# Reset voltage of a NiO cell under a voltage ramp: filament voltage versus applied voltage

## Model and notation

A model NiO cell contains a conducting filament: a cylinder of radius $a$ with a uniform concentration $n_0$ of the species that makes it conduct, and none of that species outside. Heating lets the species diffuse away radially. "Reset" here means half-dissolution on the axis, $n(0)=n_0/2$.

Premises:

- The filament has resistance $R_f$ and lies in series with a resistance $R_s$. Both stay constant up to reset.
- The applied voltage is $U=st$, starting at $t=0$. The voltage across the filament is $V$, and its ramp rate is $r=dV/dt$.
- The filament and the oxide into which the species diffuses share one temperature $T$, which follows the filament power without delay through a thermal resistance $R_{th}$. Heat released in $R_s$ does not reach them.
- The diffusion coefficient is $D=D_0e^{-E/kT}$, with $k$ the Boltzmann constant. The oxide is unbounded in the radial direction, and there is no axial transport.

The filament power is $V^2/R_f$, so

$$T=T_0+cV^2,\qquad c=\frac{R_{th}}{R_f}.$$

The sweep rate is $s=$ 1 V/s and the ambient temperature is $T_0=$ 300 K. The other parameters are assumed, so the voltages below belong to the model.

| Parameter | Assumed value |
|---|---|
| $a$ | 5 nm |
| $D_0$ | 10⁻³ cm²/s |
| $E$ | 1.2 eV |
| $R_f$ | 100 Ω |
| $R_s$ | 300 Ω |
| $R_{th}$ | 10⁵ K/W |

These give $c=$ 1000 K/V².

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

The cell is swept at $s$, so put the applied voltage into the heating law:

$$T=T_0+cU^2 .$$

Then $dT/dt=2csU$. Near reset, $D$ grows by a factor $e$ when $T$ rises by about $kT_r^2/E$, which takes a time $kT_r^2/(2EcsU_r)$. Multiplying this time by $D(T_r)$ and setting the product equal to the dissolution requirement $a^2/(4\ln 2)$ gives

$$\frac{D(T_r)\,kT_r^2}{2Ec\,s\,U_r}=\frac{a^2}{4\ln 2},\qquad T_r=T_0+cU_r^2 .$$

The solution is $U_r=$ 0.642 V with $T_r=$ 712 K. **Wrong answer: the cell resets at an applied voltage of 0.642 V.**

## The symptom

Check the power at the predicted reset. To reach the claimed temperature, the filament must dissipate $U_r^2/R_f=$ 4.12 mW. The source drives $R_f$ and $R_s$ in series, so it delivers $U_r^2/(R_f+R_s)=$ 1.03 mW in total. The filament would dissipate more power than the source supplies to the whole circuit.

## The faulty line

The fault is $T=T_0+cU^2$. The coefficient $c=R_{th}/R_f$ converts the square of the *filament* voltage into a temperature rise. The same substitution also put the applied sweep rate $s$ where the filament ramp rate $r$ belongs.

## Mended derivation

**1. Voltage divider.** One current flows through both resistances, so

$$V=\beta U,\qquad r=\beta s,\qquad \beta=\frac{R_f}{R_f+R_s}.$$

Here $\beta=$ 0.250.

**2. Dissolution requirement.** Define $\Theta=\int_0^t D\,dt'$. Because $D$ depends on time but not on position, $\Theta$ replaces $Dt$ in the solution of the radial diffusion equation. Summing the contributions of the initial cylinder at the axis gives

$$\frac{n(0)}{n_0}=\int_0^a e^{-\rho^2/4\Theta}\,\frac{\rho\,d\rho}{2\Theta}=1-e^{-a^2/4\Theta}.$$

Setting this to $1/2$ yields $\Theta=a^2/(4\ln 2)$.

**3. Integral over the ramp.** With $dt=dV/r$,

$$\Theta=\frac{D_0}{r}\int_0^{V_r}\exp\!\left[-\frac{E}{k(T_0+cV^2)}\right]dV .$$

The exponent increases with $V$, so it is largest at the upper limit, where its slope is

$$\frac{d}{dV}\left(-\frac{E}{kT}\right)\bigg|_{V_r}=\frac{2EcV_r}{kT_r^2}.$$

Laplace's method for a maximum at an endpoint divides the final integrand by this slope. To leading order in $kT_r/E$, at fixed $T_0/T_r<1$,

$$\boxed{\frac{D(T_r)\,kT_r^2}{2Ec\,r\,V_r}=\frac{a^2}{4\ln 2},\qquad T_r=T_0+cV_r^2}$$

where $V_r$ and $r$ both refer to the filament.

**4. Return to the applied voltage.** Inserting $V_r=\beta U_r$ and $r=\beta s$ gives

$$\frac{D(T_r)\,kT_r^2}{2Ec\beta^2 s\,U_r}=\frac{a^2}{4\ln 2},\qquad T_r=T_0+c\beta^2U_r^2 .$$

The series resistance therefore replaces $c$ by $c\beta^2$ in both equations.

**5. Dependence on ramp rate.** Take the logarithm of the boxed law and use $d\ln T_r/d\ln V_r=2(T_r-T_0)/T_r$:

$$\frac{d\ln r}{d\ln V_r}=S=2\left(\frac{E}{kT_r}+2\right)\frac{T_r-T_0}{T_r}-1 .$$

The physical root is the one with $S>0$, for which a faster ramp needs a higher reset voltage. There is at most one such root. With $u=T_0/T_r$, the quantity $S+1=2(Eu/kT_0+2)(1-u)$ is concave in $u$ and goes from 4 at $u=0$ to 0 at $u=1$. It therefore passes through 1 once, and $S$ changes sign once.

Since $\beta$ is constant, $d\ln U_r/d\ln s=1/S$ as well.

## Size of the error in this cell

| Quantity at predicted reset | Wrong attempt | Mended |
|---|---|---|
| Applied voltage $U_r$ | 0.642 V | 2.42 V |
| Filament voltage used in the heating law | 0.642 V | 0.606 V |
| Temperature $T_r$ | 712 K | 667 K |

The correct applied reset voltage is 3.78 times the wrong one. The wrong attempt is low by 1.78 V, or 73.5 % of the mended value. At its predicted reset, the divider leaves the filament at 326 K instead of the claimed 712 K.

The voltage ratio is smaller than $1/\beta=$ 4. The divider also slows the filament ramp from $s$ to $\beta s$, and the slower ramp lowers the filament voltage needed for reset. Dividing the wrong answer by $\beta$ would therefore overshoot, giving 2.57 V.

The plot below shows the applied reset voltage against the series resistance $R_s$, with $R_f=$ 100 Ω, $s=$ 1 V/s and the other parameters held at their values above. All three curves meet at $R_s=0$, where the filament receives the whole applied voltage. As $R_s$ grows, the wrong answer stays constant while the mended voltage rises, remaining slightly below the wrong answer divided by $\beta$.

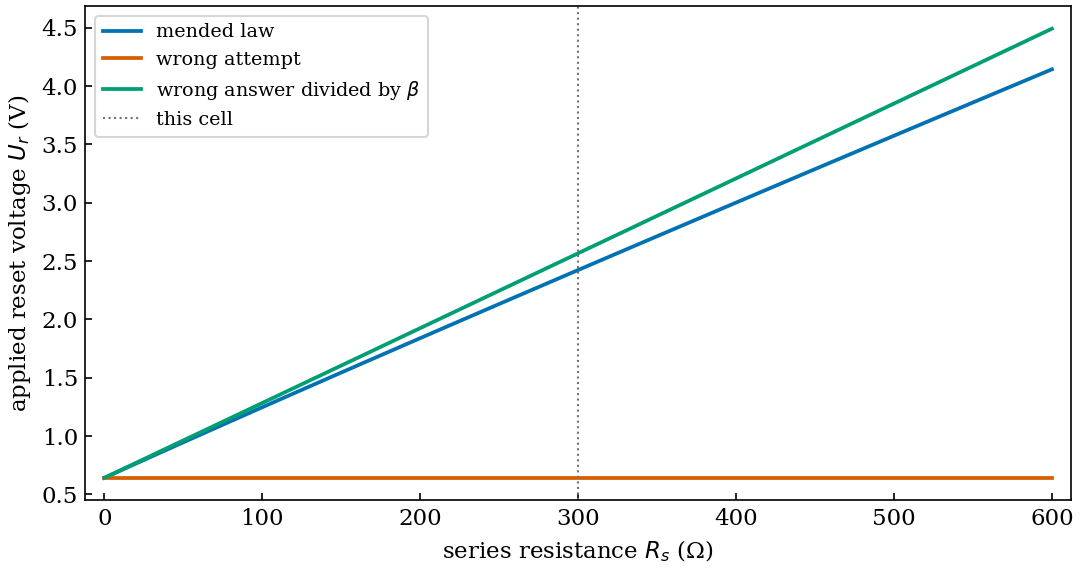

At the mended reset, $S=$ 24.2, so locally $U_r\propto s^{1/S}$ with exponent 0.0414. Solving the mended law again for a sweep ten times faster gives 2.67 V, a rise of 10.1 %. This is the slow increase of reset voltage with ramp rate.

The leading-order step can be checked separately. Integrating $D$ numerically over the whole sweep up to the mended $U_r$ gives $n(0)/n_0=$ 0.517, against the target of $1/2$.